\section{Interfacial tension and equilibrium shape in the square-lattice Ising model}

\subsection{Model and statement of the result}

Consider a monolayer on a cube face of a face-centred cubic metal such as copper, modelled as a lattice gas. The adsorption sites form a square lattice whose axes are the close-packed rows, and its spacing is the unit of length. Each site has occupation $n_i=0$ or $1$, and each pair of occupied nearest neighbours has energy $-4J$, with $J>0$. At the coexistence chemical potential $-8J$, the substitution $s_i=2n_i-1$ gives, up to a constant,
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j .
\end{equation}
The edge of an island is an interface between $+$ and $-$ spins. Each broken bond costs $2J$, which is therefore the energy of a kink in an axial edge. With $\beta=1/k_BT$ we write
\begin{equation}
K=\beta J,\qquad w=e^{-2\beta J},\qquad C=\cosh 2\beta J,\qquad S=\sinh 2\beta J .
\end{equation}
We assume $S>1$, that is $K>K_c=\tfrac12\ln(1+\sqrt2)$ or $T<T_c$.

Let $\sigma(\theta)$ be the free energy per unit length of an interface inclined at an angle $\theta$ to an axis, and let $\sigma_0=\sigma(0)$. By Wulff's theorem, a macroscopic island of given area has the least edge free energy when it is a scaled copy of the region $\mathbf r\cdot\mathbf n\le\sigma(\theta)$ for all $\theta$, where $\mathbf n=(-\sin\theta,\cos\theta)$. The coordinates $\mathbf r=(x,y)$ of this region have the units of $\sigma$. We shall show that its boundary is
\begin{equation}\label{eq:shape}
\cosh\beta x+\cosh\beta y=\frac{C^2}{S} ,
\end{equation}
and that the axial tension and the axial stiffness $\Sigma_0=\sigma(0)+\sigma''(0)$ are
\begin{equation}\label{eq:axial}
\beta\sigma_0=\gamma_0\equiv 2\beta J+\ln\tanh\beta J,\qquad
\Sigma_0=\frac{\sinh\beta\sigma_0}{\beta}.
\end{equation}
The definition of $\gamma_0$ gives $e^{\pm\gamma_0}=(C\pm S)(C\mp1)/S$, and hence
\begin{equation}\label{eq:g0}
\cosh\gamma_0=\frac{C^2}{S}-1=S+\frac1S-1,\qquad
\sinh\gamma_0=C\Bigl(1-\frac1S\Bigr).
\end{equation}
For $S>1$ it follows that $\gamma_0>0$ and $\cosh\gamma_0<S$.

\subsection{The quantity to be calculated}

Take a strip of spin columns $\ell=0,\dots,L$, with rows labelled by $m$. The spins of the two outer columns are fixed, and the bonds within these columns are counted at half strength. In the reference ensemble the fixed spins are all $+$. In the pinned ensemble they are $-$ for $m<0$ on the left and for $m<M$ on the right, and $+$ elsewhere, so that an interface crosses the strip and rises by $M$. The height of the strip is sent to infinity at fixed $L$. Its top and bottom may be free, or fixed to the sign of the adjacent outer spins: by the Perron--Frobenius theorem and spin-reversal symmetry they drop out of the ratio of partition functions
\begin{equation}
G(L,M)=\mathcal Z_{\rm pin}/\mathcal Z_{\rm ref}.
\end{equation}

The tension is defined by the decay of this ratio at fixed slope $p=M/L=\tan\theta$,
\begin{equation}
G(L,M)\sim e^{-\beta Lf(p)},\qquad f(p)=\frac{\sigma(\theta)}{\cos\theta}.
\end{equation}
The exponent is meant in the large-deviation sense: the weights are summed over a small interval of slopes, $L$ is sent to infinity, and the interval is then shrunk. Introduce the transform and its decay rate at imaginary wavevector,
\begin{equation}\label{eq:ydef}
\hat G_L(q)=\sum_M G(L,M)\,e^{-iqM},\qquad
\beta y(x)=-\lim_{L\to\infty}\frac1L\ln\hat G_L(-i\beta x).
\end{equation}
Suppose that $y(x)$ is smooth and strictly concave on an interval, where its slope takes every real value. The G\"artner--Ellis theorem then gives the Legendre pair
\begin{equation}\label{eq:legendre}
f(p)=\max_x\,[\,y(x)-xp\,],\qquad y(x)=\min_p\,[\,f(p)+xp\,].
\end{equation}
The line $y=f(p)+xp$ is the Wulff line $\mathbf r\cdot\mathbf n=\sigma(\theta)$. Thus $y(x)$, the inner envelope of these lines, is the upper half of the equilibrium shape.

Both derivations yield $\hat G_L$ for real $q$. Because $G(L,M)\ge0$, Pringsheim's theorem places the singularities that limit the convergence of the series on the positive real axis of $e^{-iq}$. A formula for $\hat G_L$ that is analytic for real $q$ may therefore be continued to $q=-i\beta x$ as long as it meets no singularity on the way from $x=0$.

\subsection{First derivation: transfer matrix and free fermions}

Let $X_m,Y_m,Z_m$ be Pauli matrices acting on the spins of one column, with $Z_m=s_m$. The bonds within a column give the factor $V_1$ below. The bonds between neighbouring columns give $\prod_m(e^K+e^{-K}X_m)$, which is proportional to $V_2$:
\begin{equation}
V_1=\exp\Bigl(K\sum_m Z_{m-1}Z_m\Bigr),\qquad
V_2=\exp\Bigl(K^*\sum_m X_m\Bigr),\qquad \tanh K^*=w .
\end{equation}
The definition of $K^*$ implies $\sinh2{K^*}=1/S$ and $\cosh2{K^*}=C/S$. Constant factors cancel in $G$, so we use the transfer matrix $V=V_1^{1/2}V_2V_1^{1/2}$, which leaves half-strength bonds in the outer columns.

The Jordan--Wigner operators
\begin{equation}
a_m=\Bigl(\prod_{j<m}X_j\Bigr)Z_m,\qquad
b_m=\Bigl(\prod_{j<m}X_j\Bigr)Y_m
\end{equation}
are Hermitian, square to unity and anticommute with one another. They satisfy $X_m=ia_mb_m$ and $Z_{m-1}Z_m=ib_{m-1}a_m$. Let $|+\rangle$ be the column with all spins up. Then $a_m|+\rangle=-ib_{m-1}|+\rangle$ is the column whose spins are reversed below row $m$. Hence the fermion operators
\begin{equation}
c_m=\tfrac12(a_m+ib_{m-1}),\qquad c_m^\dagger=\tfrac12(a_m-ib_{m-1})
\end{equation}
have $|+\rangle$ as their vacuum, and $c_m^\dagger$ creates a wall between rows $m-1$ and $m$. In terms of them
\begin{equation}\label{eq:Gop}
Z_{m-1}Z_m=1-2c_m^\dagger c_m,\qquad
G(L,M)=\frac{\langle+|\,c_M V^L c_0^\dagger\,|+\rangle}{\langle+|V^L|+\rangle}.
\end{equation}

Conjugation by $V$ acts linearly on the fermions. By the first relation in \eqref{eq:Gop}, conjugation by $V_1^{1/2}$ multiplies $c_m$ by $e^{K}$ and $c_m^\dagger$ by $e^{-K}$. The matrix $X_m$ anticommutes with $a_m$ and $b_m$ and commutes with the other Jordan--Wigner operators, so
\begin{equation}
V_2a_mV_2^{-1}=\frac{Ca_m-ib_m}{S},\qquad
V_2b_mV_2^{-1}=\frac{Cb_m+ia_m}{S}.
\end{equation}
Substituting $a_m=c_m+c_m^\dagger$ and $ib_m=c_{m+1}-c_{m+1}^\dagger$ gives
\begin{equation}
\begin{aligned}
V_2c_mV_2^{-1}&=\frac CS\,c_m-\frac{c_{m+1}+c_{m-1}-c_{m+1}^\dagger+c_{m-1}^\dagger}{2S},\\
V_2c_m^\dagger V_2^{-1}&=\frac CS\,c_m^\dagger+\frac{c_{m+1}^\dagger+c_{m-1}^\dagger-c_{m+1}+c_{m-1}}{2S}.
\end{aligned}
\end{equation}
With $\hat c_q=\sum_m e^{-iqm}c_m$, the three conjugations combine into
\begin{equation}\label{eq:R}
V\begin{pmatrix}\hat c_q\\ \hat c_{-q}^\dagger\end{pmatrix}V^{-1}
=R\begin{pmatrix}\hat c_q\\ \hat c_{-q}^\dagger\end{pmatrix},\qquad
R=\frac1S\begin{pmatrix}(C-\cos q)/w& i\sin q\\ -i\sin q& w\,(C+\cos q)\end{pmatrix}.
\end{equation}
The determinant of $R$ is $(C^2-1)/S^2=1$, so its eigenvalues can be written $e^{\pm\gamma}$. Since $w^{\mp1}=C\pm S$, half the sum and half the difference of its diagonal elements are
\begin{equation}\label{eq:disp}
\cosh\gamma(q)=\frac{C^2}{S}-\cos q,\qquad
h(q)=C\Bigl(1-\frac{\cos q}{S}\Bigr).
\end{equation}
The Cayley--Hamilton theorem gives $R^L=\cosh L\gamma+(R-\cosh\gamma)\sinh L\gamma/\sinh\gamma$.

Applying \eqref{eq:R} $L$ times, we obtain
\begin{equation}
V^L\hat c_q=\bigl[(R^L)_{11}\,\hat c_q+(R^L)_{12}\,\hat c_{-q}^\dagger\bigr]V^L .
\end{equation}
Take the matrix element of this identity between $\langle+|$ and $c_0^\dagger|+\rangle$. On the left, $\hat c_qc_0^\dagger|+\rangle=|+\rangle$. On the right, the second term vanishes because $\langle+|\hat c_{-q}^\dagger=0$. Division by $\langle+|V^L|+\rangle$ leaves $1=(R^L)_{11}\hat G_L(q)$, or
\begin{equation}\label{eq:GL}
\frac1{\hat G_L(q)}=\cosh L\gamma+h\,\frac{\sinh L\gamma}{\sinh\gamma}.
\end{equation}

The right side is a polynomial in $\cos q$, positive for real $q$. Now put $q=-i\beta x$ with $|\beta x|<\gamma_0$. By \eqref{eq:g0} and \eqref{eq:disp}, $\gamma$ remains real and positive. Moreover $\cosh\beta x<\cosh\gamma_0<S$, so $h$ remains positive. The right side of \eqref{eq:GL} therefore has no zero on this segment, the continuation is allowed, and $1/\hat G_L$ grows as $e^{L\gamma}$. The definition \eqref{eq:ydef} gives
\begin{equation}
\beta y(x)=\gamma(-i\beta x),\qquad \cosh\beta y=\frac{C^2}{S}-\cosh\beta x ,
\end{equation}
which is \eqref{eq:shape}. This curve is a level line of a strictly convex function, and its slope $-\sinh\beta x/\sinh\beta y$ takes every real value. The conditions for \eqref{eq:legendre} are thus met.

\subsection{Second derivation: contours and signed walks}

Represent each broken bond by the edge of the dual lattice that crosses it, with weight $w$. The dual vertices form columns $\ell=1,\dots,L$, each lying between spin columns $\ell-1$ and $\ell$. Fix the top and bottom of a tall but finite strip. Up to the ground-state factor, $\mathcal Z_{\rm ref}$ is then the sum over all even subgraphs, those with an even number of edges at every vertex. The graphs of $\mathcal Z_{\rm pin}$ obey the same rule but contain two additional edges, each of weight $w^{1/2}$. One enters on the left at height $0$, and the other leaves on the right at height $M$.

We use the Kac--Ward theorem. For a finite graph drawn in the plane without crossings, the weighted sum $\mathcal Z$ over even subgraphs satisfies
\begin{equation}\label{eq:KW}
\mathcal Z^2=\det(1-\Lambda).
\end{equation}
Here $\Lambda$ is indexed by directed edges. If one edge continues another without reversing it, the corresponding element is the weight of the new edge times $e^{i\phi/2}$, where $\phi$ is the angle of the turn, counted positive to the left. All other elements vanish.

Join the outgoing edge to the incoming one by an auxiliary link of weight $t$ that passes around the top of the strip. The graph remains planar, and its even subgraphs sum to $\mathcal Z_{\rm ref}+t\mathcal Z_{\rm pin}$. Take the logarithm of \eqref{eq:KW}, use $\ln\det(1-\Lambda)=-\sum_n{\rm Tr}\,\Lambda^n/n$, and compare the terms linear in $t$. The left side gives $2G$. The right side gives minus the sum over closed walks that traverse the link once, the choice of starting point cancelling the factor $1/n$. The two directions of traversal contribute equally. The link turns through $2\pi$ and so supplies a factor $e^{i\pi}=-1$. Therefore
\begin{equation}\label{eq:walks}
G(L,M)=\sum_{\rm walks}w^{\,n}e^{i\Phi/2},
\end{equation}
where the walks cross the strip from the incoming to the outgoing edge without immediate reversals, make $n$ visits to vertices, and turn through a total angle $\Phi$. They may intersect themselves and reuse edges. The closed contours have been divided out.

Order the directions $\mathbf e_\mu$ as east, north, west, south. Let $\psi_\mu(\ell,m)$ be the summed weight of the walks that leave the vertex $(\ell,m)$ in direction $\mu$. Adding one step gives
\begin{equation}\label{eq:step}
\psi_\mu(\ell,m)=w\sum_\nu Q_{\mu\nu}\,\psi_\nu\bigl((\ell,m)-\mathbf e_\nu\bigr),\qquad
Q=\begin{pmatrix}1&\bar\eta&0&\eta\\ \eta&1&\bar\eta&0\\ 0&\eta&1&\bar\eta\\ \bar\eta&0&\eta&1\end{pmatrix},
\end{equation}
with $\eta=e^{i\pi/4}$ and $\bar\eta$ its complex conjugate. On a plane wave $e^{i(k_1\ell+k_2m)}$ the step acts as
\begin{equation}
\Lambda(\mathbf k)=wQ\,{\rm diag}\bigl(e^{-ik_1},e^{-ik_2},e^{ik_1},e^{ik_2}\bigr).
\end{equation}
The matrix $Q$ is Hermitian and obeys $(Q-1)^2=2$, so the step has norm $w(1+\sqrt2)$. Restriction to the strip cannot increase this norm. The series \eqref{eq:walks}, ordered by length, thus converges uniformly in the height of the strip for $w<\sqrt2-1$, which is the condition $S>1$.

Expansion of the determinant gives
\begin{equation}\label{eq:det}
\begin{aligned}
\det[1-\Lambda(\mathbf k)]&=(1+w^2)^2-2w(1-w^2)(\cos k_1+\cos k_2)=4w^2\Delta(k_1,k_2),\\
\Delta(k_1,k_2)&=C^2-S(\cos k_1+\cos k_2).
\end{aligned}
\end{equation}
Restoring the ground-state factor $1/w$ per site in \eqref{eq:KW}, we find for the bulk free energy per site $F$
\begin{equation}
-\beta F=\ln2+\frac12\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}\frac{dk_1\,dk_2}{(2\pi)^2}\,\ln\Delta(k_1,k_2).
\end{equation}
Thus $\Delta$ is the argument of the logarithm in Onsager's integral. For real wavevectors $\Delta\ge(S-1)^2>0$.

To solve \eqref{eq:step} in the strip, transform in $m$ with $k_2=q$. The northward and southward equations have the nonzero diagonal coefficients $1-we^{\mp iq}$, so these two amplitudes can be eliminated in each column. What remains is a first-order recursion in $\ell$ for the eastward and westward amplitudes, which has two independent solutions. They are the plane waves with $\Delta(k_1,q)=0$, that is
\begin{equation}\label{eq:zero}
k_1=\pm i\gamma,\qquad C^2-S(\cosh\gamma+\cos q)=0 .
\end{equation}
The transformed eastward amplitude $u_\ell$ is consequently a combination of $e^{\gamma\ell}$ and $e^{-\gamma\ell}$, and $\hat G_L=u_L$.

Two boundary conditions fix the combination. One walk enters on the left, so $u_0=1$. No walk enters on the right, so the last column is crossed by a single vertical run of $j$ steps, upward or downward. Such a run begins and ends with opposite turns, whose phases cancel. Hence $u_L=\tau u_{L-1}$, with
\begin{equation}\label{eq:tau}
\tau(q)=w\sum_{j=-\infty}^{\infty}w^{|j|}e^{-iqj}=\frac{wS}{C-\cos q}.
\end{equation}
The combination that satisfies the condition on the right is
\begin{equation}
u_\ell=u_L\,\frac{\tau^{-1}\sinh[(L-\ell)\gamma]-\sinh[(L-\ell-1)\gamma]}{\sinh\gamma},
\end{equation}
and $u_0=1$ then gives
\begin{equation}\label{eq:GL2}
\frac1{\hat G_L(q)}=\cosh L\gamma+\bigl(\tau^{-1}-\cosh\gamma\bigr)\frac{\sinh L\gamma}{\sinh\gamma}.
\end{equation}
From \eqref{eq:zero}, \eqref{eq:tau} and $1/w=C+S$ we find $\tau^{-1}-\cosh\gamma=C(1-\cos q/S)$. By \eqref{eq:g0} this coefficient and $\gamma$ are both positive at $q=-i\beta x$ for $|\beta x|<\gamma_0$. The continuation is therefore allowed, and $\hat G_L$ decays as $e^{-L\gamma}$, so that $\beta y=\gamma$. As $\Delta$ is even in each argument and symmetric between them, \eqref{eq:zero} becomes
\begin{equation}
\Delta(i\beta x,i\beta y)=0 ,
\end{equation}
which is again \eqref{eq:shape}. The equilibrium shape is the locus of zeros of Onsager's $\Delta$ at imaginary wavevector. Equations \eqref{eq:GL} and \eqref{eq:GL2} show that the two derivations also agree at every finite $L$.

\subsection{Tension, stiffness and island shape}

At $p=0$ the maximum in \eqref{eq:legendre} lies at $x=0$, so $\sigma_0=y(0)$. Equations \eqref{eq:shape} and \eqref{eq:g0} then give $\beta\sigma_0=\gamma_0$. On the diagonal $x=y$, the shape equation reads $2\cosh\beta x=S+1/S$, whence $\beta x=\ln S$ and
\begin{equation}\label{eq:diag}
\beta\sigma(\pi/4)=\sqrt2\,\ln S .
\end{equation}

The point of the Wulff curve with normal $\mathbf n$ is $\sigma\mathbf n+\sigma'\mathbf n'$, where primes denote derivatives with respect to $\theta$. Its derivative is $(\sigma+\sigma'')\mathbf n'$, so the stiffness $\sigma+\sigma''$ is the radius of curvature. Expansion of \eqref{eq:shape} about $x=0$ gives
\begin{equation}
y=\sigma_0-\frac{\beta x^2}{2\sinh\beta\sigma_0}+O(x^4),
\end{equation}
which completes the proof of \eqref{eq:axial}.

At $K_c$ we have $\gamma_0=0$ and $d\gamma_0/dK=2+2/S=4$. The tension therefore vanishes linearly:
\begin{equation}
\sigma_0=4J\,(1-T/T_c)+O\bigl((1-T/T_c)^2\bigr).
\end{equation}
The right side of \eqref{eq:shape} equals $1+\cosh\beta\sigma_0$. Expanding the hyperbolic cosines shows that the shape tends to the circle $x^2+y^2=\sigma_0^2$ as $T\to T_c$. As $T\to0$ it tends to the square $\max(|x|,|y|)=2J$.

The solid-on-solid walk is defined by forbidding westward steps and closed contours. Each column then contributes one independent vertical run, so $\hat G_L=\tau^L$ and
\begin{equation}
\beta y_{\rm SOS}(x)=\ln\frac{C-\cosh\beta x}{wS}
=\gamma_0-\frac{\beta^2x^2}{2(C-1)}+O(x^4).
\end{equation}
It reproduces the axial tension. In the first derivation the reason is that $R$ is diagonal at $q=0$, with $R_{11}=1/\tau$. In the second, a walk that turns back by way of a northward run has phase $\pm i$, the one that does so by way of a southward run has the opposite phase, and the two cancel at $q=0$. The solid-on-solid stiffness is $(C-1)/\beta$, which by \eqref{eq:g0} exceeds $\Sigma_0$ by $(C/S-1)/\beta$.

For a model island take an assumed kink energy $2J=0.12$ eV and an assumed site spacing $d=0.25$ nm. The results belong to this model and are not measured properties of copper. Its critical temperature is 1580 K. Equations \eqref{eq:axial} and \eqref{eq:diag} give the following values, where the last column is the ratio of the diagonal to the axial diameter of the island.
\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\sigma_0/d$ (eV/nm) & $\Sigma_0/d$ (eV/nm) & $\sigma(\pi/4)/\sigma_0$\\ \hline
300 & 0.478 & 5.26 & 1.21\\
500 & 0.459 & 1.23 & 1.11\\
700 & 0.414 & 0.648 & 1.05
\end{tabular}
\end{center}
Over this range the stiffness falls by a larger factor than the tension, and the island becomes rounder.

The plot below follows the axial and diagonal tensions and the axial stiffness up to $T_c$, again for $2J=0.12$ eV and $d=0.25$ nm, together with the solid-on-solid stiffness $(C-1)/(\beta d)$. The three exact curves merge as the island becomes circular, and they vanish linearly at $T_c$. The solid-on-solid stiffness is close to the exact one at low temperature but remains finite at $T_c$.

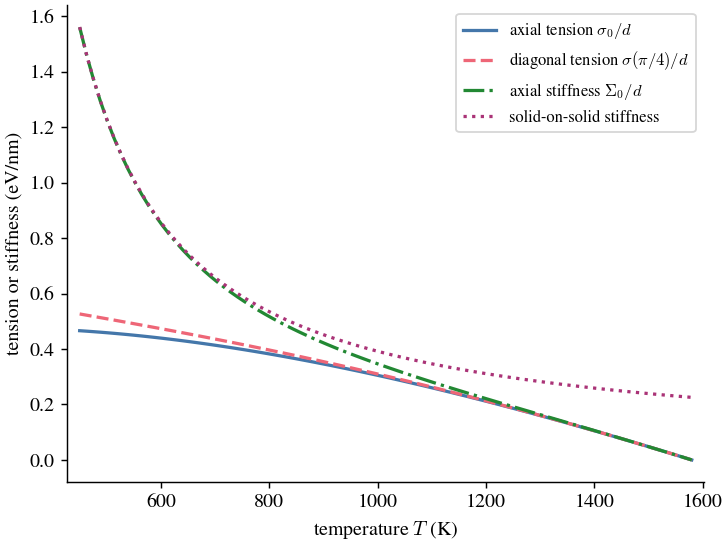

\subsection{What each route assumes}

Both routes start from a square lattice with equal nearest-neighbour couplings $J>0$, zero field and $T<T_c$. Both send the height of the strip to infinity before its length. They share the passage from $\hat G_L$ to the shape, which uses the positivity of $G$ and the Legendre pair \eqref{eq:legendre}. The application to islands adds the premises of Wulff's theorem: the island is macroscopic, is in equilibrium at fixed area, and has an edge free energy equal to the integral of $\sigma$ along its boundary.

The first route requires $V_1$ and $V_2$ to be exponentials of quadratic forms in the fermions, which is where the nearest-neighbour coupling and the zero field enter. It also requires the boundary state to be the fermion vacuum, and the couplings to be uniform along a column so that each $q$ gives a $2\times2$ problem. It involves no expansion in contours, and the relation $\hat G_L=1/(R^L)_{11}$ holds for real $q$ at every $K>0$. The condition $T<T_c$ enters in the continuation, through $\gamma_0>0$ and $h>0$.

The second route takes the Kac--Ward theorem as known. It requires a planar graph and a weight that factorises over the contour edges, which is where the same two premises on the Hamiltonian enter. The ends of the interface must lie on the outer boundary, so that the auxiliary link crosses no edge, and the couplings must be uniform for plane waves to solve \eqref{eq:step}. No operator algebra is used. The condition $T<T_c$ enters twice, in the convergence of the sum over walks and in the continuation of \eqref{eq:GL2}.